# Foldy–Wouthuysen transformation of the Klein–Gordon equation in Feshbach–Villars form

### 1. The premises

A spinless point particle of mass $m>0$ and charge $q$ moves in prescribed potentials $\phi(\mathbf r)$ and $\mathbf A(\mathbf r)$ that are real, smooth and independent of time. The fields are $\mathbf E=-\nabla\phi$ and $\mathbf B=\nabla\times\mathbf A$. We set $\hbar=c=1$ until comment 11 and abbreviate

$$\boldsymbol\pi=-i\nabla-q\mathbf A,\qquad K=\boldsymbol\pi^2,\qquad V=q\phi,\qquad \varepsilon=\sqrt{m^2+K}.$$

The equation of motion is the minimally coupled Klein–Gordon equation

$$(i\partial_t-V)^2\psi=(m^2+K)\,\psi. \tag{1}$$

The operator $K$ is taken to be self-adjoint. It is non-negative, because $\langle f|K|f\rangle=\sum_i\|\pi_i f\|^2$. Functions of $K$ are therefore defined by its spectral resolution, and $\varepsilon\ge m$. Any two functions of $K$ commute, whether or not $\mathbf B$ is uniform. The potential energy $V$ need not commute with $K$.

Operator identities are meant on states for which all their factors are defined. Expansions are formal power series in $1/m$ with $K$ and $V$ held fixed, and $O(m^{-n})$ stands for terms with at least $n$ powers of $1/m$.

### 2. Where the two components come from

Equation (1) is of second order in time, so its initial data are two functions, $\psi$ and $\partial_t\psi$. The Feshbach–Villars components $\theta$ and $\chi$ are the combinations of these data defined by

$$\theta+\chi=\psi,\qquad \theta-\chi=\frac1m(i\partial_t-V)\psi. \tag{2}$$

Put $T=K/2m$. The second definition, and equation (1) divided by $m$, then read

$$(i\partial_t-V)(\theta+\chi)=m(\theta-\chi),$$

$$(i\partial_t-V)(\theta-\chi)=(m+2T)(\theta+\chi).$$

Half the sum and half the difference of these equations are

$$(i\partial_t-V)\theta=m\theta+T(\theta+\chi),\qquad (i\partial_t-V)\chi=-m\chi-T(\theta+\chi).$$

Collect the components in a column $\Psi=(\theta,\chi)^{\mathsf T}$ and introduce the Pauli matrices

$$\tau_1=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \tau_2=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad \tau_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The two equations become $i\partial_t\Psi=H\Psi$ with

$$H=H_0+V,\qquad H_0=\tau_3(m+T)+i\tau_2T. \tag{3}$$

Each step can be reversed, so (3) is equivalent to (1). By (2), both components are scalars under spatial rotations. The matrices $\tau_i$ thus describe no spin.

An operator is called *even* if it commutes with $\tau_3$ and *odd* if it anticommutes with $\tau_3$. Even operators are block diagonal, while odd ones couple the two components. A product of two odd operators is even, and a product of an even and an odd operator is odd. The task of the Foldy–Wouthuysen transformation is to remove the odd part of the Hamiltonian, which in (3) is $i\tau_2T$.

### 3. Why the transformation is pseudo-unitary

Since $H-H^\dagger=2i\tau_2T$, the Hamiltonian is not Hermitian. A unitary transformation maps a non-Hermitian operator to a non-Hermitian one, so it cannot bring $H$ to a form with two Hermitian diagonal blocks. The suitable class of transformations follows from the conserved quantity. Define

$$\langle\Psi,\Phi\rangle=\int\Psi^\dagger\tau_3\Phi\,d^3r,\qquad X^\ddagger=\tau_3X^\dagger\tau_3. \tag{4}$$

The operator $X^\ddagger$ is the adjoint of $X$ with respect to this indefinite form, and $(XY)^\ddagger=Y^\ddagger X^\ddagger$. The matrix $i\tau_2$ changes sign once under Hermitian conjugation and once more between two factors $\tau_3$. Hence $H^\ddagger=H$, that is, $H$ is pseudo-Hermitian. It follows that

$$\frac{d}{dt}\langle\Psi,\Phi\rangle=i\int\Psi^\dagger(H^\dagger\tau_3-\tau_3H)\Phi\,d^3r=0.$$

By (2), the density in $\langle\Psi,\Psi\rangle$ is

$$|\theta|^2-|\chi|^2=\frac1m\,\mathrm{Re}\,[\psi^*(i\partial_t-V)\psi],$$

which is the Klein–Gordon charge density divided by $q$.

A transformation $\Psi'=U\Psi$ preserves the form (4) if $U^\ddagger=U^{-1}$. Such a $U$ is called $\tau_3$-pseudo-unitary, and $U=e^G$ has this property whenever $G^\ddagger=-G$. The new column obeys $i\partial_t\Psi'=H'\Psi'$ with

$$H'=UHU^{-1}+i(\partial_tU)U^{-1}. \tag{5}$$

The premise of static fields enters here. Every $U$ below is built from $K$, $V$ and the $\tau_i$, so the last term of (5) vanishes. The operator $H'$ is then pseudo-Hermitian and has the same eigenvalues as $H$.

### 4. Why the case without electric potential closes

The matrix $\tau_1$ anticommutes with both matrices in $H_0$. This suggests the trial form

$$U=e^{\tau_1w}=\cosh w+\tau_1\sinh w, \tag{6}$$

where $w$ is a real function of $K$. Because $(\tau_1w)^\ddagger=-\tau_1w$, this $U$ is pseudo-unitary. The operator $w$ commutes with $T$, so $\tau_1w$ anticommutes with $H_0$ and $H_0e^{-\tau_1w}=e^{\tau_1w}H_0$. The two exponentials in $UH_0U^{-1}$ therefore combine into $e^{2\tau_1w}H_0$. With $\tau_1\tau_3=-i\tau_2$ and $\tau_1(i\tau_2)=-\tau_3$ we obtain

$$\begin{aligned}UH_0U^{-1}={}&\tau_3\,[(m+T)\cosh2w-T\sinh2w]\\&+i\tau_2\,[T\cosh2w-(m+T)\sinh2w].\end{aligned} \tag{7}$$

The odd part vanishes if $\tanh2w=T/(m+T)$. The right side lies in $[0,1)$ on the whole spectrum of $K$, so there is a unique real solution. It satisfies

$$e^{4w}=\frac{1+\tanh2w}{1-\tanh2w}=\frac{m+2T}{m}=\frac{\varepsilon^2}{m^2},$$

and therefore

$$w=\frac14\ln\Big(1+\frac{K}{m^2}\Big),\qquad U=\frac{(\varepsilon+m)+\tau_1(\varepsilon-m)}{2\sqrt{m\varepsilon}}. \tag{8}$$

From $e^{2w}=\varepsilon/m$ follow $\cosh2w=(m+T)/\varepsilon$ and $\sinh2w=T/\varepsilon$. The even bracket of (7) becomes $[(m+T)^2-T^2]/\varepsilon=(m^2+K)/\varepsilon=\varepsilon$. Thus

$$\boxed{UH_0U^{-1}=\tau_3\sqrt{m^2+\boldsymbol\pi^2}} \tag{9}$$

No expansion was made, and the components of $\boldsymbol\pi$ never had to be commuted with each other. For $\phi=0$, equation (9) is exact in any static magnetic field that meets the premises.

### 5. What the new wave function is

For $\phi=0$, a solution of positive frequency has the form $\Psi'=(u,0)^{\mathsf T}$ with $i\partial_tu=\varepsilon u$. Applying $U^{-1}=\cosh w-\tau_1\sinh w$ gives $\theta=(\cosh w)u$ and $\chi=-(\sinh w)u$. Consequently

$$\chi=-\frac{\varepsilon-m}{\varepsilon+m}\,\theta,\qquad \psi=e^{-w}u=\sqrt{\frac m\varepsilon}\;u. \tag{10}$$

A state of purely positive frequency therefore has a lower Feshbach–Villars component, unless $K$ annihilates it. Its conserved norm is $\int|u|^2d^3r$, since $\cosh^2w-\sinh^2w=1$. The function $u$ is thus normalised like a Schrödinger wave function, and it differs from the Klein–Gordon field by the operator $\sqrt{\varepsilon/m}$. For $\Psi'=(0,v)^{\mathsf T}$ the frequency is negative and the norm is $-\int|v|^2d^3r$.

### 6. What the same transformation does to the potential

Now let $\phi$ be present and keep $U$ as in (8). Equation (9) still holds for $H_0$, so it remains to transform $V$. With the projectors $P_\pm=(1\pm\tau_1)/2$ we have $U=P_+e^w+P_-e^{-w}$. The projectors commute with $V$ and $w$, and $P_+P_-=0$. Hence

$$UVU^{-1}=P_+e^wVe^{-w}+P_-e^{-w}Ve^w.$$

Sorting this into even and odd parts gives, still without expansion,

$$H_1=UHU^{-1}=\tau_3\varepsilon+V_e+\tau_1C, \tag{11}$$

$$V_e=\tfrac12\big(e^wVe^{-w}+e^{-w}Ve^w\big),\qquad C=\tfrac12\big(e^wVe^{-w}-e^{-w}Ve^w\big).$$

The two products in each bracket are Hermitian conjugates of each other. So $V_e$ is Hermitian, $C$ is anti-Hermitian, and $\tau_1C$ is pseudo-Hermitian.

To expand them, use the Hadamard lemma

$$e^GXe^{-G}=X+[G,X]+\tfrac12[G,[G,X]]+\dots \tag{12}$$

with $G=\pm w$. Terms with an even number of commutators survive in $V_e$, and those with an odd number survive in $C$. The logarithm in (8) gives

$$w=\frac{K}{4m^2}-\frac{K^2}{8m^4}+O(m^{-6}),$$

so each commutator with $w$ costs at least two powers of $1/m$. Therefore

$$V_e=V+\frac{[K,[K,V]]}{32m^4}+O(m^{-6}),\qquad C=\frac{[K,V]}{4m^2}+O(m^{-4}). \tag{13}$$

The coefficient $1/32$ is the product of the $1/2$ in (12) and two factors $1/4$ from $w$.

### 7. Why the remaining odd term does not spoil the fourth order

The odd term $\tau_1C$ is of order $m^{-2}$, which is a lower order than that of the double commutator in (13). It cannot simply be dropped. It has to be transformed away, and the even terms produced in doing so have to be counted.

Consider any pseudo-Hermitian operator

$$H_1=m\tau_3+\mathcal E+\Omega,$$

with an even part $\mathcal E=O(m^0)$ and an odd part $\Omega=O(m^{-n})$, where $n\ge2$. Choose

$$G=\frac{\tau_3\Omega}{2m}=O(m^{-n-1}).$$

Since $\Omega^\ddagger=\Omega$, we have $G^\ddagger=\Omega\tau_3/2m=-G$, so $e^G$ is pseudo-unitary. Anticommutation of $\Omega$ with $\tau_3$ gives

$$[G,m\tau_3]=-\Omega,\qquad [G,\Omega]=\frac{\tau_3\Omega^2}{m}.$$

Insert these in (12). The first commutator of $G$ with $m\tau_3$ cancels $\Omega$. The second contributes $-\tfrac12[G,\Omega]$, which removes half of the term $[G,\Omega]$. What remains is

$$e^GH_1e^{-G}=m\tau_3+\mathcal E+\frac{\tau_3\Omega^2}{2m}+[G,\mathcal E]+O(m^{-2n-2}). \tag{14}$$

The remainder begins with $\tfrac12[G,[G,\mathcal E]]$, of order $m^{-2n-2}$, and with $\tfrac13[G,[G,\Omega]]$, of order $m^{-3n-2}$. The term $[G,\mathcal E]$ is odd and of order $m^{-n-1}$. One such step therefore raises the order of the odd part by at least one, and it leaves the even part unchanged below order $m^{-2n-1}$.

Apply this to (11), where $\mathcal E=\tau_3(\varepsilon-m)+V_e$, $\Omega=\tau_1C$ and $n=2$. The new even term is

$$\frac{\tau_3C^2}{2m}=\frac{\tau_3[K,V]^2}{32m^5}+O(m^{-7}).$$

Three further steps, with $n=3,4,5$, push the odd part to order $m^{-6}$. They change the even part at order $m^{-7}$ or beyond. The product of $U$ and these four exponentials is pseudo-unitary, because each factor is.

### 8. The result, and the meaning of its two blocks

The binomial series gives

$$\varepsilon=m+\frac{K}{2m}-\frac{K^2}{8m^3}+\frac{K^3}{16m^5}+O(m^{-7}).$$

Combining it with (11), (13) and (14), and writing $\boldsymbol\pi^4=K^2$ and $\boldsymbol\pi^6=K^3$, we find for static fields

$$\boxed{H_{\rm FW}=\tau_3\Big(m+\frac{\boldsymbol\pi^2}{2m}-\frac{\boldsymbol\pi^4}{8m^3}\Big)+q\phi+\frac{[\boldsymbol\pi^2,[\boldsymbol\pi^2,q\phi]]}{32m^4}+O(m^{-5})} \tag{15}$$

The terms of order $m^{-5}$ have also been obtained:

$$H^{(5)}=\tau_3\Big(\frac{\boldsymbol\pi^6}{16m^5}+\frac{[\boldsymbol\pi^2,q\phi]^2}{32m^5}\Big). \tag{16}$$

Both diagonal blocks are Hermitian. Indeed $[K,V]$ is anti-Hermitian, so its square and its commutator with $K$ are Hermitian.

Call the upper block $h_+(q)$ and the lower block $h_-(q)$. Complex conjugation of $i\partial_tv=h_-v$ gives $i\partial_tv^*=-h_-^*v^*$. Conjugation turns $-i\nabla-q\mathbf A$ into $-(-i\nabla+q\mathbf A)$, so it reverses the sign of $q$ in $K$. The overall minus sign restores the sign of the terms that carry $\tau_3$ and reverses the terms linear in $q\phi$. Hence $-h_-^*(q)=h_+(-q)$ for (15) and (16). The conjugate of the lower component describes a particle of the same mass and opposite charge, the antiparticle.

### 9. Why there is no Darwin or spin–orbit term

A Darwin term is a multiple of $\nabla^2V/m^2$. A spin–orbit term is a multiple of $\mathbf S\cdot(\nabla V\times\boldsymbol\pi)/m^2$, with $\mathbf S$ a spin operator. Equation (15) has no term of order $m^{-2}$ at all.

The reason lies in comment 6. The generator $\tau_1w$ begins at order $m^{-2}$, and its single commutator with $V$ is odd. An even correction needs two commutators and so begins at $m^{-4}$. A spin–orbit term is absent at every order, since the construction uses $K$, $V$ and the $\tau_i$, none of which contains a spin operator.

The double commutator can be written in terms of the fields. Let braces denote anticommutators, and sum over repeated Cartesian indices. From $[\pi_i,f]=-i\partial_if$ follows, for any function $f(\mathbf r)$,

$$[K,f]=-i\{\pi_j,\partial_jf\}.$$

Take $\mathbf B$ uniform. Then $[\pi_i,\pi_j]=iq\,\epsilon_{ijk}B_k$ gives $[K,\pi_i]=-2iq(\boldsymbol\pi\times\mathbf B)_i$. In $[K,V]=-i\{\pi_i,\partial_iV\}$ the second commutator with $K$ acts on each factor in turn, so that

$$[K,[K,V]]=-\{\pi_i,\{\pi_j,\partial_i\partial_jV\}\}-2q\,\{(\boldsymbol\pi\times\mathbf B)_i,\partial_iV\}. \tag{17}$$

If the electric field is uniform as well, the first term vanishes and the second becomes $4q^2(\boldsymbol\pi\times\mathbf B)\cdot\mathbf E$. In a uniform electric field without magnetic field, the double commutator is zero.

### 10. A check that uses no transformation

Both the missing Darwin term and the coefficient $1/32$ can be confirmed from (1). For this comment, let $K$ have a discrete spectrum, with orthonormal eigenstates $|b\rangle$ and eigenvalues $k_b$, and let $|a\rangle$ be a nondegenerate one. Write $\varepsilon_b=\sqrt{m^2+k_b}$, $V_{ba}=\langle b|V|a\rangle$ and $\Delta_b=k_a-k_b=\varepsilon_a^2-\varepsilon_b^2$.

A stationary solution of energy $E$ obeys $(E-V)^2\psi=\varepsilon^2\psi$. Expand in powers of $V$, with $E=\varepsilon_a+E_1+E_2+\dots$ and $\psi=|a\rangle+\psi_1+\dots$, taking the corrections to $\psi$ orthogonal to $|a\rangle$. The first-order equation is

$$(\varepsilon_a^2-\varepsilon^2)\psi_1+2\varepsilon_a(E_1-V)|a\rangle=0.$$

Its projections on $|a\rangle$ and on $|b\rangle\ne|a\rangle$ give

$$E_1=V_{aa},\qquad \langle b|\psi_1\rangle=\frac{2\varepsilon_aV_{ba}}{\Delta_b}. \tag{18}$$

The shift $E_1$ does not depend on $m$. A Darwin term in (15) would add a multiple of $\langle a|\nabla^2V|a\rangle/m^2$ to it, and would contradict (18) whenever that expectation value is nonzero.

The second-order equation, projected on $|a\rangle$, is

$$2\varepsilon_aE_2+\langle a|(E_1-V)^2|a\rangle-2\varepsilon_a\langle a|V|\psi_1\rangle=0.$$

By completeness the middle term equals $\sum_{b\ne a}|V_{ba}|^2$. Inserting (18) and rearranging the fractions, we get

$$\begin{aligned}E_2&=\sum_{b\ne a}|V_{ba}|^2\Big[\frac{2\varepsilon_a}{\Delta_b}-\frac1{2\varepsilon_a}\Big]\\&=\sum_{b\ne a}|V_{ba}|^2\Big[\frac1{\varepsilon_a-\varepsilon_b}+\frac{\Delta_b}{2\varepsilon_a(\varepsilon_a+\varepsilon_b)^2}\Big].\end{aligned} \tag{19}$$

The last fraction is $\Delta_b/8m^3+O(m^{-5})$.

Compare this with Rayleigh–Schrödinger theory for the operator $\varepsilon+V+\kappa[K,[K,V]]/m^4$, where $\kappa$ is left open. The perturbation has the matrix elements $V_{ba}(1+\kappa\Delta_b^2/m^4)$. Its diagonal element is $V_{aa}$, in agreement with (18). In the second-order sum, $|V_{ba}|^2$ is multiplied by

$$\frac{(1+\kappa\Delta_b^2/m^4)^2}{\varepsilon_a-\varepsilon_b}=\frac1{\varepsilon_a-\varepsilon_b}+\frac{4\kappa\Delta_b}{m^3}+O(m^{-5}),$$

where $1/(\varepsilon_a-\varepsilon_b)=(\varepsilon_a+\varepsilon_b)/\Delta_b$ was used. Agreement with (19) requires $4\kappa=1/8$. This reproduces $\kappa=1/32$, including its sign.

### 11. Ordinary units and the error of the kinetic series

To return to SI units, replace $m$ by $mc^2$ and $K$ by $c^2\boldsymbol\pi^2$, now with $\boldsymbol\pi=-i\hbar\nabla-q\mathbf A$. The terms displayed in (15) become

$$\tau_3\Big(mc^2+\frac{\boldsymbol\pi^2}{2m}-\frac{\boldsymbol\pi^4}{8m^3c^2}\Big)+q\phi+\frac{[\boldsymbol\pi^2,[\boldsymbol\pi^2,q\phi]]}{32m^4c^4}. \tag{20}$$

The two terms of (16) acquire the denominators $16m^5c^4$ and $32m^5c^6$. If terms are ordered by powers of $1/c$ at fixed $\boldsymbol\pi$ and $q\phi$, the $\boldsymbol\pi^6$ term is therefore of the same order as the double commutator and has to be kept with it.

For $\phi=0$ the error of (20) can be found in closed form. On an eigenstate of $\boldsymbol\pi^2$, let $\xi$ be the eigenvalue of $\boldsymbol\pi^2/m^2c^2$ and put $s=\sqrt{1+\xi}$. The kinetic energy from (9) and its approximation from (20) are

$$W=mc^2(s-1)=\frac{mc^2\,\xi}{1+s},\qquad W_2=mc^2\Big(\frac\xi2-\frac{\xi^2}8\Big). \tag{21}$$

Substituting $\xi=s^2-1$ gives $s-1-\xi/2=-(s-1)^2/2$. Adding $\xi^2/8=(s-1)^2(s+1)^2/8$ then gives $(s-1)^3(s+3)/8$, so that

$$W-W_2=mc^2\,\frac{\xi^3(s+3)}{8(s+1)^3},\qquad 0\le W-W_2\le\frac{mc^2\xi^3}{16}. \tag{22}$$

The upper bound holds because $2(s+3)\le(s+1)^3$ for $s\ge1$. The full binomial series of $\sqrt{1+\xi}$ has radius of convergence 1, so it diverges for $\xi>1$. Equations (9), (21) and (22) hold for every $\xi\ge0$.

### 12. Illustration: a charged pion in a uniform field of 5 T

Model the pion as a stable, structureless, spinless particle of charge $q=+e$ with an assumed rest energy of 140 MeV. All numbers below belong to this model. Let $\phi=0$, and let the field of magnitude $B$ point along $z$.

The spectrum of $\boldsymbol\pi^2$ follows from $[\pi_x,\pi_y]=i\hbar qB$. The operator $\Lambda=(\pi_x+i\pi_y)/\sqrt{2\hbar qB}$ obeys $[\Lambda,\Lambda^\dagger]=1$, and

$$\pi_x^2+\pi_y^2=\hbar qB\,(2\Lambda^\dagger\Lambda+1).$$

As for a harmonic oscillator, $\Lambda^\dagger\Lambda$ has the eigenvalues $n=0,1,2,\dots$ The component $\pi_z$ commutes with $\Lambda$ and has continuous eigenvalues $p_z$. The upper block of (9) therefore has the Landau levels

$$\varepsilon_n=\sqrt{m^2c^4+c^2p_z^2+(2n+1)\hbar qBc^2}. \tag{23}$$

Take $p_z=0$ and define $\omega_c=qB/m$ and $\beta=\hbar\omega_c/mc^2$. Then $\xi=(2n+1)\beta$. At 5 T the cyclotron energy $\hbar\omega_c$ is 2.11 × 10⁻⁶ eV, and $\beta$ is 1.51 × 10⁻¹⁴.

In the lowest level the kinetic energy $W$ is 1.06 × 10⁻⁶ eV. The $\boldsymbol\pi^4$ term of (20) contributes $-(\hbar\omega_c)^2/8mc^2$, which is −3.99 × 10⁻²¹ eV. By (22), all higher terms together add at most 3.01 × 10⁻³⁵ eV.

The expansion parameter grows linearly with $n$ and reaches 1 at $n=(1/\beta-1)/2$, which is 3.31 × 10¹³. The table gives three highly excited levels, computed from (21) and (22). Its last column is the ratio of the Feshbach–Villars components from (10), $\chi/\theta=-\xi/(1+s)^2$.

| $n$ | $\xi$ | $W$ (MeV) | $W_2$ (MeV) | $W-W_2$ (MeV) | $\chi/\theta$ |
|---|---|---|---|---|---|
| 10¹² | 0.0302 | 2.0970 | 2.0968 | 2.36 × 10⁻⁴ | −0.00743 |
| 10¹³ | 0.302 | 19.74 | 19.53 | 0.203 | −0.0658 |
| 10¹⁴ | 3.02 | 140.6 | 51.9 | 88.8 | −0.334 |

The first two rows have $\xi<1$, and $W_2$ falls short of $W$ by the fractions 1.13 × 10⁻⁴ and 0.0103. The last row has $\xi>1$. There the series in $1/m$ diverges and $W_2$ misses more than half of the kinetic energy, while the closed transformation (8) still removes the lower component and gives the level (23).

The kinetic energy $W$ of (21) is plotted against $\xi$ for $\phi=0$ and $mc^2=140$ MeV, together with $W_2$ and with $W_2+mc^2\xi^3/16$, which includes the $\boldsymbol\pi^6$ term. The two truncated series enclose $W$ for every $\xi$, as (22) requires, and follow it closely for small $\xi$. Beyond $\xi=1$ they move rapidly away from it on opposite sides, and $W_2$ even falls for $\xi>2$ while $W$ keeps rising.

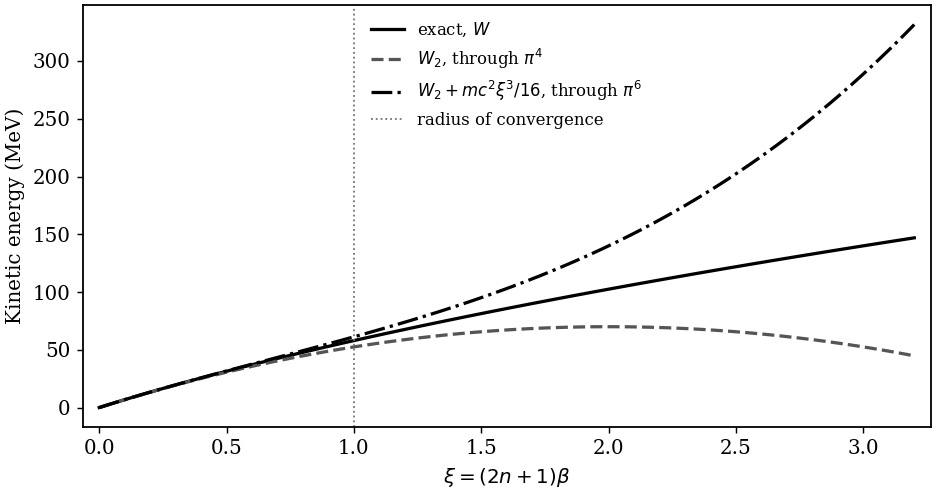

